# Which hand is the crystal? Circular light on the screw-axis reflections of quartz-type GeO₂

The reflections $(0\,0\,l)$ with $l$ not a multiple of 3 are forbidden for scalar scattering by a threefold screw axis. At an absorption edge the anisotropy of the resonant atom makes them appear, and their response to circular polarisation tells a right-handed screw from a left-handed one. This page works through a wrong assignment, its symptom and its repair.

## The problem

A plate of quartz-type GeO₂ carries the label "right". The label means that the plate is dextrorotatory: at the test wavelength, a viewer facing the oncoming light sees the plane of polarisation turn clockwise. The space group is either $P3_1 21$ or $P3_2 21$. Which is it, and which helicity gives the stronger $(0\,0\,4)$ reflection?

The crystal is treated as a model with these parameters:

- assumed lattice constant $c$ = 5.65 Å;
- assumed photon energy 11100 eV, standing for the Ge K resonance;
- assumed ratio $\rho = b/a$ = 0.2 of two anisotropy components of the Ge tensor, defined below and taken as real.

Bragg's law, $\sin\theta = l\lambda/2c$, gives $\sin\theta$ = 0.395 for $l=4$.

**Conventions**

- Waves vary as $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$. The scattering vector $\mathbf Q=\mathbf k'-\mathbf k$ points along $+z$, and $l>0$.
- Helicity $\eta=+1$ means $\boldsymbol\varepsilon=(\boldsymbol\sigma+i\boldsymbol\pi)/\sqrt2$ with $\boldsymbol\sigma\times\boldsymbol\pi=\hat{\mathbf k}$. Helicity $\eta=-1$ has $-i$.
- Screw hand $\chi=+1$ is $3_1$: a step $+c/3$ along $z$ goes with a turn $+2\pi/3$ about $z$. Screw hand $\chi=-1$ is $3_2$: the same step goes with $-2\pi/3$.
- $\nu=\pm1$ is defined by $l=3n+\nu$.

## The wrong attempt

> **Warning: this attempt is wrong. Do not copy its answer.**
>
> 1. For fully circular light, averaged over the azimuths $\psi$ and $\psi+\pi/3$, the intensity is proportional to
> $$J_s=(1+\sin^2\theta)(1+s\sin\theta)^2+2\rho^2\cos^2\theta,\qquad s=\eta\chi\nu .$$
> 2. The plate is labelled "right", so its screw is right-handed: $3_1$, $\chi=+1$.
> 3. For $l=4$, $\nu=+1$, hence $s=\eta$.
> 4. The ratio of the intensities for positive and negative helicity is $J_{+1}/J_{-1}$ = 4.73.
>
> **Wrong answer:** the space group is $P3_1 21$, and positive helicity gives the stronger reflection by a factor of 4.73.

## The symptom

The exercise supplies background-free counts for equal incident flux, summed over $\psi$ and $\psi+\pi/3$: 2130 for positive helicity and 10020 for negative helicity. Their ratio is 0.213. The attempt predicted a ratio above 1, and the readings give one below 1.

No choice of $\rho$ rescues the prediction, because

$$J_{+1}-J_{-1}=4\sin\theta\,(1+\sin^2\theta)>0$$

does not contain $\rho$. The sign of $s$ must therefore be wrong. It has three factors. The index $l=4$ fixes $\nu=+1$, and the helicity of the beam is a given condition. That leaves $\chi$.

## The faulty line

Line 2 is at fault. It reads a statement about visible light as a statement about atomic positions.

The two are related by symmetry in one respect: a mirror operation reverses both the screw hand and the optical rotation. Two mirror-image crystals therefore have opposite labels. This leaves open which label belongs to $3_1$. That sign depends on the optical response of the structure, which the word "right" does not supply. The shared word "right" is a coincidence of naming.

## The mended derivation

The derivation assumes single scattering, electric-dipole (E1) transitions in both absorption and emission, a non-magnetic crystal, and equal absorption for both helicities.

### Step 1: the tensor of one site

Each Ge atom sits on a twofold axis perpendicular to the screw. Let the axis of site 0 lie along $y$ at azimuth $\psi=0$. The symmetric E1 tensor then has the components $T_{xx}$, $T_{yy}$, $T_{zz}$ and $T_{xz}$. Define

$$a=\tfrac12(T_{xx}-T_{yy}),\qquad b=T_{xz},\qquad \mathbf u_\pm=\hat{\mathbf x}\pm i\hat{\mathbf y}.$$

The part of the tensor that changes under rotation about $z$ is

$$\frac a2\sum_{q=\pm1}\mathbf u_q\mathbf u_q^{T}+\frac b2\sum_{q=\pm1}\left(\mathbf u_q\hat{\mathbf z}^{T}+\hat{\mathbf z}\mathbf u_q^{T}\right).$$

### Step 2: the sum over the screw

Site $j=0,1,2$ lies at height $jc/3$ and is turned by $\varphi_j=2\pi\chi j/3$. Its phase factor is $e^{-i\mathbf Q\cdot\mathbf r_j}=e^{-2\pi i\nu j/3}$. A turn by $\varphi$ multiplies $\mathbf u_q$ by $e^{-iq\varphi}$, with these consequences:

- The rotation-invariant part sums to zero, since $\sum_j e^{-2\pi i\nu j/3}=0$.
- The term $\mathbf u_q\mathbf u_q^T$ acquires $e^{-4\pi iq\chi j/3}=e^{+2\pi iq\chi j/3}$. It survives for $q=\chi\nu$.
- The term with $\mathbf u_q\hat{\mathbf z}^T$ acquires $e^{-2\pi iq\chi j/3}$. It survives for $q=-\chi\nu$.

With $p=\chi\nu$, and with the crystal turned by $\psi$ about $z$,

$$F=\tfrac32\left[a\,e^{-2ip\psi}\,\mathbf u_p\mathbf u_p^{T}+b\,e^{ip\psi}\left(\mathbf u_{-p}\hat{\mathbf z}^{T}+\hat{\mathbf z}\mathbf u_{-p}^{T}\right)\right].$$

The screw has projected the in-plane anisotropy on one circular component, and $p$ says which.

### Step 3: the polarisation factors

Take $xz$ as the scattering plane. Then $\boldsymbol\sigma=\boldsymbol\sigma'=\hat{\mathbf y}$, and

$$\boldsymbol\pi=(\sin\theta,0,\cos\theta),\qquad \boldsymbol\pi'=(-\sin\theta,0,\cos\theta).$$

For the incident light

$$\mathbf u_p\cdot\boldsymbol\varepsilon=\frac{ip}{\sqrt2}\,(1+s\sin\theta),\qquad s=p\eta=\eta\chi\nu .$$

Put $g=b\,e^{3ip\psi}$. Apart from phase factors, the amplitudes in the two outgoing channels are

$$A_{\sigma'}=\frac{3}{2\sqrt2}\left[a(1+s\sin\theta)-s\,g\cos\theta\right],$$

$$A_{\pi'}=\frac{3}{2\sqrt2}\left[a\sin\theta\,(1+s\sin\theta)+g\cos\theta\right].$$

### Step 4: the intensity

The detector accepts both channels, so their intensities add. The cross terms combine through $(1+s\sin\theta)(\sin\theta-s)=-s\cos^2\theta$. With $b=\rho a$ and $\rho$ real,

$$I=\tfrac98|a|^2\left[(1+\sin^2\theta)(1+s\sin\theta)^2+2\rho^2\cos^2\theta-2s\rho\cos^3\theta\cos3\psi\right].$$

Moving from $\psi$ to $\psi+\pi/3$ reverses $\cos3\psi$. The mean of the two settings is $\tfrac98|a|^2J_s$, so line 1 of the attempt was correct.

### Step 5: the hand from the readings

The stronger helicity is the one with $s=+1$. The readings give $\eta=-1$ as the stronger one, so $\chi\nu=-1$. With $\nu=+1$ this means $\chi=-1$.

**Correct answer:** the screw is $3_2$ and the space group is $P3_2 21$. The model ratio for positive over negative helicity is $J_{-1}/J_{+1}$ = 0.211, which agrees with the measured 0.213 within 2 per cent. The plate keeps its label "right", which describes its optical rotation.

## The size of the error

The slip replaces the crystal by its mirror image and the intensity ratio by its reciprocal. At $(0\,0\,4)$ the attempt

- overestimates the positive-helicity intensity by a factor of 4.73;
- underestimates the negative-helicity intensity by the same factor;
- misses the ratio of the two by a factor of 22.4.

The table gives the azimuth-averaged ratio of positive to negative helicity for several reflections of the same model.

| $l$ | $\nu$ | $\sin\theta$ | Correct, $3_2$ | Slip, $3_1$ | Error factor in the ratio |
|---|---|---|---|---|---|
| 1 | $+1$ | 0.0988 | 0.693 | 1.44 | 2.09 |
| 2 | $-1$ | 0.198 | 2.10 | 0.476 | 4.42 |
| 4 | $+1$ | 0.395 | 0.211 | 4.73 | 22.4 |
| 5 | $-1$ | 0.494 | 7.49 | 0.133 | 56.2 |

The stronger helicity changes between $l=4$ and $l=5$, because $\nu$ changes sign while $\chi$ stays.

## Why the azimuth average matters

At a single azimuth the difference between the two values of $s$ is proportional to

$$4\sin\theta\,(1+\sin^2\theta)-4\rho\cos^3\theta\cos3\psi .$$

The second term can reverse the sign. For $(0\,0\,1)$ in this model it does so from $\psi=0$ up to $\psi$ = 19.9 degrees, and a reading taken there alone would give the wrong hand. For $(0\,0\,4)$ the first term is larger than the second at every azimuth. Averaging over $\psi$ and $\psi+\pi/3$ removes the second term for any $l$.

The intensity difference between $s=+1$ and $s=-1$, in units of $\tfrac98|a|^2$, is plotted against the azimuth $\psi$ for $(0\,0\,1)$ and $(0\,0\,4)$, with $\rho$ = 0.2, $c$ = 5.65 Å and a photon energy of 11100 eV held fixed. The $(0\,0\,1)$ curve starts below zero, crosses it at $\psi$ = 19.9 degrees and dips below again towards the end of the period. The $(0\,0\,4)$ curve oscillates too but stays above zero throughout.

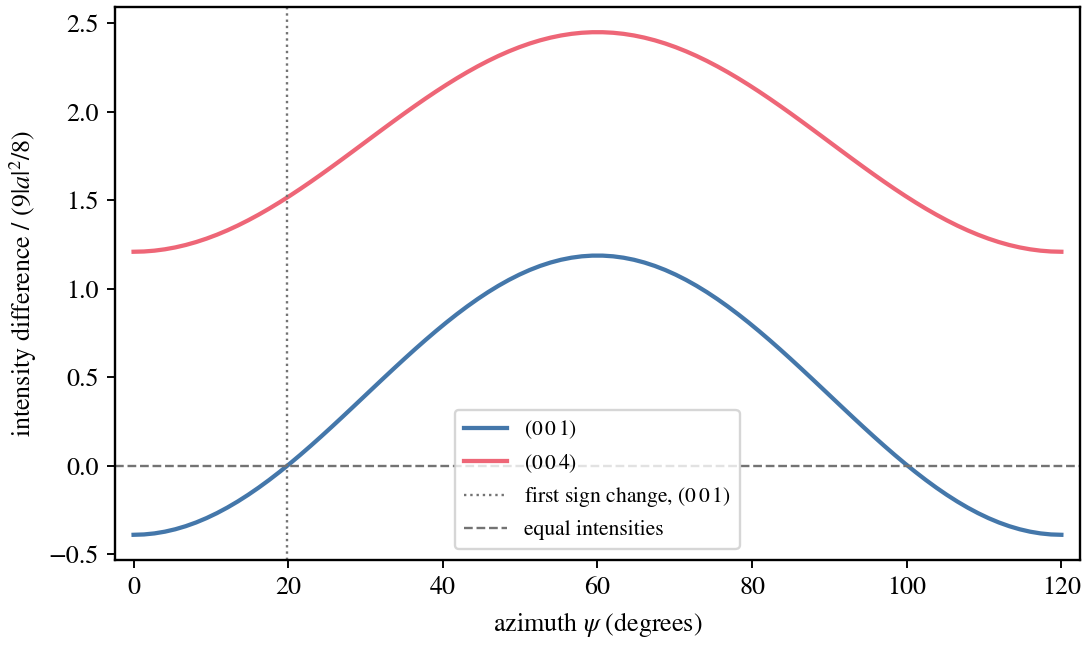

## Before you write down a hand

1. Record $\eta$, $\nu$ and the stronger helicity separately. The intensity tests the product $\eta\chi\nu$, so two sign errors cancel and go unnoticed.
2. Obtain $\chi$ from the diffraction data, and write it as $3_1$ or $3_2$.
3. Write the optical label as "dextrorotatory" or "levorotatory", with its wavelength. Leave the bare words "right" and "left" out of the sample log.